Film thickness threshold for a through-film polymorphic nucleus

A polymorphic transformation changes the crystal structure of a film and leaves its composition unchanged. Suppose that the new structure has the lower bulk free energy but the more costly interfaces with the layers above and below. The gain per unit film area is then proportional to the thickness, while the cost is fixed. The following problems turn this balance into a threshold thickness, a nucleation barrier and a thickness window for an anneal, and then apply them to a model of MoSi₂ on oxide.

Premises and conventions

A flat, continuous film of uniform thickness h lies on a substrate at constant temperature T. It consists of a parent phase α, which may transform into a product phase β of the same composition.

• The nucleus is a region of β that spans the film from bottom to top. Its side wall is straight and perpendicular to the film plane. Both phases have the thickness h.
• The net driving force g > 0 is the free energy released per unit volume converted from α to β. It is uniform and independent of h and of the size of the nucleus.
• The side wall is an α/β boundary with energy s > 0 per unit area, the same for every direction of the wall.
• Conversion changes the energy per unit area of the top interface by d_top and that of the bottom interface by d_bot, each counted as the value with β minus the value with α. The top interface may be a free surface or the contact with a cap. The total is d = d_top + d_bot, and d > 0 unless stated otherwise.
• All interfaces are sharp, and s and d are independent of h and of the size of the nucleus.

ΔG is the free energy of the film with the nucleus minus that of the untransformed film. A nucleus is said to grow when widening it lowers ΔG. The unit of g is J/m³ and that of s and d is J/m², so s/g and d/g are lengths.

Problem 1. The free energy of a through-film nucleus

Write ΔG for a nucleus whose footprint has area A and perimeter P. Find the outline of lowest ΔG at given A, and write ΔG for that outline.

Solution

There are three contributions. The converted volume hA releases ghA. The side wall has the area hP and costs shP. The top and bottom faces each have the area A and together cost dA; no factor 2 appears, because d already contains both faces. The sum is

ΔG = −(hg − d)A + hsP.   (1)

The volume term and the face term are both proportional to A. They merge into one coefficient, hg − d, which is the net driving force per unit film area.

At fixed A the outline enters through P, with the positive coefficient hs. By the isoperimetric inequality, P² ≥ 4πA for a plane figure, with equality for the circle. The straight-walled nucleus of lowest free energy is therefore a circular cylinder. With radius r, A = πr² and P = 2πr, and

ΔG(r) = −πr²(hg − d) + 2πrhs.   (2)

Problem 2. The threshold thickness and the barrier

(a) Show that the nucleus cannot grow at any radius if h ≤ d/g.
(b) For thicker films, find the critical radius and the barrier.

Solution

(a) The slope of equation (2) is

dΔG/dr = 2π[hs − r(hg − d)].   (3)

If hg − d ≤ 0, the bracket is at least hs and hence positive for every r. Widening the nucleus raises the free energy, and shrinking it lowers the free energy. Growth therefore requires a thickness above the threshold

h_c = d/g.   (4)

The case h = h_c belongs to the range without growth: the area term vanishes there, and the wall term still rises with r.

The threshold does not depend on the outline, since for h ≤ h_c equation (1) gives ΔG > 0 for any footprint. It does not contain s either. For a very wide nucleus P/A tends to zero and ΔG/A tends to d − hg. Below h_c, a fully converted film thus has a higher free energy than the parent film. The threshold is thermodynamic, and a longer anneal at the same g and d does not move it.

(b) For h > h_c the slope (3) is positive at small r and negative at large r. It vanishes at the critical radius

r* = hs/(hg − d).   (5)

The second derivative, −2π(hg − d), is negative, so this point is a maximum. Inserting r* into equation (2) gives −πh²s²/(hg − d) for the area term and +2πh²s²/(hg − d) for the wall term. Their sum is the barrier

ΔG* = πh²s²/(hg − d).   (6)

The barrier equals πr*hs, which is half the wall energy of the critical nucleus. Completing the square in equation (2) gives

ΔG(r) = ΔG* − π(hg − d)(r − r*)².

A nucleus narrower than r* lowers its free energy by shrinking, and a wider one by growing. ΔG returns to zero at r = 2r* and is negative beyond that radius. As h approaches h_c from above, both r* and ΔG* diverge.

Problem 3. The thickness of the lowest barrier

(a) Find the thickness at which ΔG* is smallest, with the barrier and the critical radius there.
(b) Write the barrier as a function of h/h_c.
(c) Show that the threshold and the minimum both need d > 0.

Solution

(a) At fixed g, s and d, the derivative of equation (6) is

dΔG*/dh = πs²h(hg − 2d)/(hg − d)².   (7)

It is negative for h_c < h < 2h_c and positive for h > 2h_c. The barrier is therefore smallest at

h_opt = 2d/g,   (8)

where hg − d = d. Equations (6) and (5) then give

ΔG_min = 4πds²/g²   and   r* = 2s/g.   (9)

At this thickness the top and bottom faces use up half of the free energy released in the volume. The wall energy s sets the height of the minimum through s², but it has no influence on its position.

(b) Put x = h/h_c, so that hg − d = d(x − 1). Then

ΔG*/ΔG_min = x²/[4(x − 1)]   and   r* = (s/g)·x/(x − 1).   (10)

In these reduced variables one curve describes every choice of positive g, s and d. The barrier ratio is 9/8 at both x = 3/2 and x = 3, and it is 25/16 at both x = 5/4 and x = 5. A given rise of the barrier is thus reached by a smaller change of thickness on the thin side than on the thick side.

Polynomial division of equation (6) separates the two branches:

ΔG* = (πs²/g²)[hg + d + d²/(hg − d)].   (11)

The last term in the bracket produces the divergence at the threshold, where the net driving force per unit area vanishes. The first term produces a linear rise in thick films, where r* tends to s/g and the wall area keeps growing with h.

(c) If d ≤ 0, then hg − d is positive for every h > 0, so there is no threshold. The derivative (7) is then positive for every h, and the barrier falls steadily as the film is made thinner. For d = 0 it is πhs²/g.

Problem 4. The thickness window of an anneal

Take the rate of through-film nucleation per unit film area as J = J₀·exp(−ΔG*/kT), where k is Boltzmann's constant. Let the prefactor J₀ be independent of h and of time, and count events without depletion of the parent phase. A square pad of side L is annealed for a time t, with J₀L²t > 1. For which thicknesses is the expected number of events at least 1?

Solution

The expected number of events is

N = J₀L²t·exp(−ΔG*/kT).   (12)

The condition N ≥ 1 is the same as ΔG* ≤ B, where

B = kT·ln(J₀L²t)   (13)

is the largest barrier that the anneal can accept. Define b = B/ΔG_min. For x > 1, equation (10) turns the condition into

x² − 4bx + 4b ≤ 0.

The discriminant of this quadratic is 16b(b − 1). For b < 1 it is negative and no thickness qualifies, because even the lowest barrier exceeds B. For b ≥ 1 the qualifying thicknesses lie between the edges

h₋ = 2h_c[b − √(b(b − 1))]   and   h₊ = 2h_c[b + √(b(b − 1))].   (14)

At b = 1 the two edges meet at h_opt. As b grows without limit, h₋ tends to h_c.

The two roots of the quadratic have the sum 4b and the product 4b, so their reciprocals add up to 1. In terms of thickness,

1/h₋ + 1/h₊ = 1/h_c.   (15)

Both terms on the left are positive, so h₋ > h_c for every finite anneal. Between h_c and h₋ a supercritical nucleus could grow, but fewer than one is expected to form. Equation (15) also shows that h_opt = 2h_c is the harmonic mean of any two different thicknesses with equal barriers. Two such thicknesses determine d/g without knowledge of s or J₀.

Problem 5. Comparison with an embedded sphere

A spherical nucleus inside the film has no top or bottom face. Give it the same g and s as the cylinder. Find the thickness needed to contain the critical sphere, and find a thickness beyond which its barrier is lower than that of the cylinder.

Solution

A sphere of radius ρ has the free energy

ΔG_sph(ρ) = −(4π/3)ρ³g + 4πρ²s.

The slope, −4πρ²g + 8πρs, vanishes at ρ* = 2s/g. The barrier there is

ΔG*_sph = 16πs³/(3g²).   (16)

The critical sphere has the diameter 4s/g and fits into the film if h ≥ 4s/g. Comparison with equation (8) shows that, for d < 2s, it does not fit into a film of thickness h_opt.

For h > h_c every term in the bracket of equation (11) is positive, so ΔG* > πhs²/g. This lower bound reaches the value (16) at h = 16s/(3g), a thickness that contains the critical sphere. For h > h_c and h ≥ 16s/(3g), the sphere therefore both fits and has the lower barrier. The upper edge h₊ is consequently a limit on nucleation by through-film cylinders. It does not imply that a thicker film stays in the parent phase.

Problem 6. The net driving force of a strained tetragonal nucleus

Let β be tetragonal, with its c axis along the film normal. Its unstrained free energy lies below that of α by Δμ per formula unit, and it has the volume Ω per formula unit. The substrate holds β at a uniform elastic strain ε in both in-plane directions, without shear, and the film carries no normal stress. The parent is unstrained and stays so. Volumes and areas are counted in the unstrained state. Find g in linear elasticity.

Solution

Without strain the driving force is g₀ = Δμ/Ω. With the in-plane strains ε and the normal strain ε₃, the stiffnesses C₁₁, C₁₂, C₁₃ and C₃₃ (Voigt notation, axis 3 along c) give the elastic energy per unit volume

w = (C₁₁ + C₁₂)ε² + 2C₁₃εε₃ + (1/2)C₃₃ε₃².

The normal stress is ∂w/∂ε₃ = 2C₁₃ε + C₃₃ε₃. Setting it to zero gives ε₃ = −2C₁₃ε/C₃₃. Substitution leaves w = Mε², with the biaxial modulus

M = C₁₁ + C₁₂ − 2C₁₃²/C₃₃.   (17)

This energy is stored in proportion to the converted volume, so it subtracts from the driving force:

g = Δμ/Ω − Mε².   (18)

The result is independent of h and r, as the premises require, and Problems 1 to 4 apply as long as it is positive. Tension and compression of equal size have the same effect. By equations (4), (8) and (9), strain multiplies h_c and h_opt by g₀/g and multiplies ΔG_min by (g₀/g)².

Problem 7. Hexagonal to tetragonal MoSi₂ on oxide

A MoSi₂ film on oxide is hexagonal (α) and may convert to the tetragonal C11b structure (β). For the tetragonal phase use these compiled values:

• lattice constants a = 3.20519 Å and c = 7.84461 Å (listed by Pavlosiuk, 2022);
• stiffnesses C₁₁ = 417 GPa, C₁₂ = 104.2 GPa, C₁₃ = 83.8 GPa and C₃₃ = 514.5 GPa (listed by Friák, 2018).

The model uses them unchanged at the anneal temperature and adopts the orientation and loading of Problem 6. The following parameters are assumed:

• bulk free energy difference Δμ = 25 meV per formula unit at the anneal temperature;
• in-plane strain ε = 1 %;
• wall energy s = 0.05 J/m²;
• interface energy increases d_top = 0.03 J/m² at the free surface and d_bot = 0.03 J/m² at the oxide;
• rate prefactor J₀ = 10²⁸ cm⁻² s⁻¹.

The results rest on these assumed parameters and describe the model film. A square pad of side L = 1000 nm is annealed at T = 1200 K for t = 100 s.

(a) Find g, the threshold thickness and the lowest barrier.
(b) Find the thickness window, and assess films of 1, 1.5, 2, 3 and 4 nm.
(c) Find the strain that closes the window, and the strain that brings the 2 nm film to its threshold.

Solution

(a) The C11b structure is body-centred tetragonal with two formula units per conventional cell. Hence Ω = a²c/2 = 40.3 Å³, and g₀ = Δμ/Ω = 9.94 × 10⁷ J/m³.

Equation (17) gives M = 494 GPa, so the strain stores Mε² = 4.94 × 10⁷ J/m³. Equation (18) leaves the net driving force g = 5.00 × 10⁷ J/m³.

The two faces together cost d = 0.060 J/m². Equations (4), (8) and (9) give

h_c = 1.20 nm,
h_opt = 2.40 nm,
ΔG_min = 4.70 eV = 45.5 kT.

At h_opt the critical nucleus has the radius 2.00 nm and contains πr*²h_opt/Ω = 750 formula units. Compared with an unstrained nucleus, the strain raises the threshold by a factor of 1.99 and the lowest barrier by a factor of 3.95.

(b) For this anneal kT = 0.103 eV and ln(J₀L²t) = 50.7. Equation (13) gives B = 5.24 eV, so b = 1.11. Since b > 1, a window exists, and equation (14) places its edges at

h₋ = 1.82 nm   and   h₊ = 3.53 nm.

The critical sphere of Problem 5 has the diameter 4.00 nm. This exceeds h₊, so the sphere fits into none of the films inside the window. From 16s/(3g) = 5.33 nm upward, it fits and has a lower barrier than the cylinder.

The 1 nm film lies below h_c. Converting it completely would raise its free energy by d − hg = 0.010 J/m², and no through-film nucleus can grow in it. For the other films, and for h_opt, equations (5), (6) and (12) give:

h = 1.5 nm:  r* = 4.99 nm,  ΔG* = 7.34 eV,  N = 1.4 × 10⁻⁹
h = 2 nm:  r* = 2.50 nm,  ΔG* = 4.90 eV,  N = 27
h = 2.40 nm:  r* = 2.00 nm,  ΔG* = 4.70 eV,  N = 180
h = 3 nm:  r* = 1.67 nm,  ΔG* = 4.90 eV,  N = 26
h = 4 nm:  r* = 1.43 nm,  ΔG* = 5.60 eV,  N = 0.030

The 1.5 nm film lies between h_c and h₋. Complete conversion would lower its free energy, but the barrier keeps N below 1. The 2 nm and 3 nm films lie inside the window, on opposite sides of h_opt. The 4 nm film lies above h₊, where the taller wall again brings N below 1.

(c) The window shrinks to a single thickness when ΔG_min = B. By equation (9) this happens at the driving force

g_close = 2s·√(πd/B) = 4.74 × 10⁷ J/m³.

Equation (18) converts this into a strain of magnitude

|ε| = √[(g₀ − g_close)/M] = 1.03 %.

At any larger strain, fewer than one through-film nucleus is expected on the pad, whatever the thickness.

The minimum of the barrier lies only a little below B = 5.24 eV, so a small rise in strain closes the window. The curves show ΔG* from equation (6) against h at two strains, with s = 0.05 J/m² and d = 0.060 J/m² held fixed. At the assumed ε = 1 % the barrier stays below B between the marked edges h₋ and h₊, while at 1.03 % it only touches B, at h = 2.53 nm.

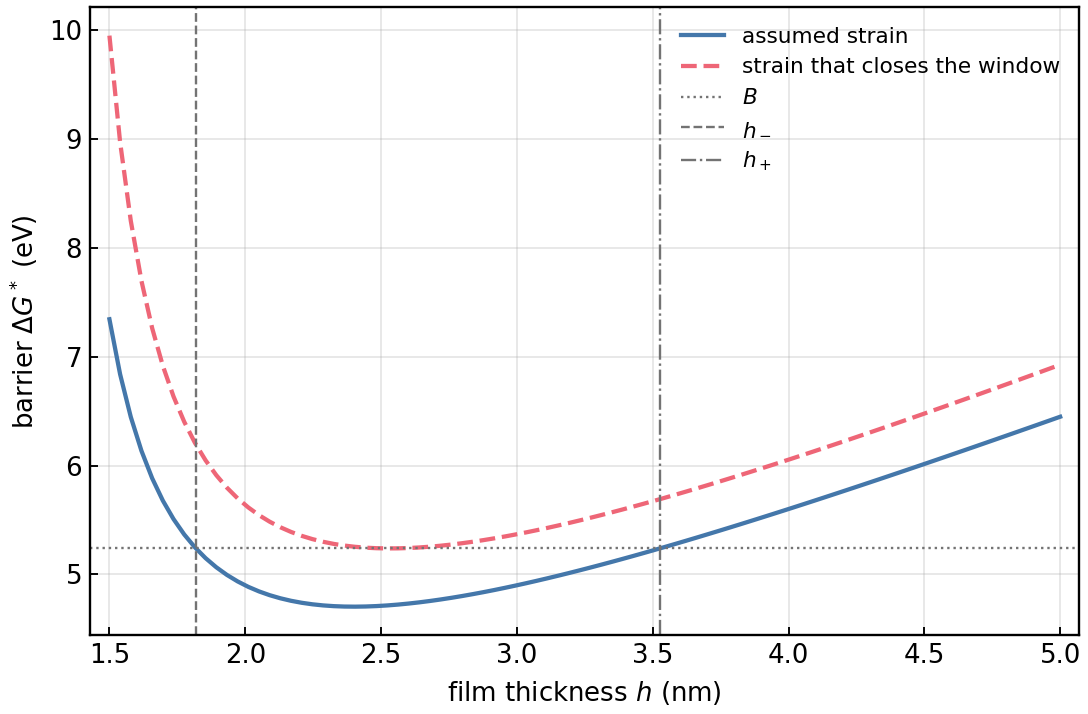

A film of thickness h reaches its threshold when g falls to d/h, that is, at

|ε| = √[(g₀ − d/h)/M].

For the 2 nm film this is 1.19 %. Between 1.03 % and 1.19 %, complete conversion of this model film would still lower its free energy, but the anneal gives N < 1. From 1.19 % upward the film has hg ≤ d, so the slope (3) is positive at every radius and a tetragonal through-film nucleus cannot grow in it, however long the anneal lasts.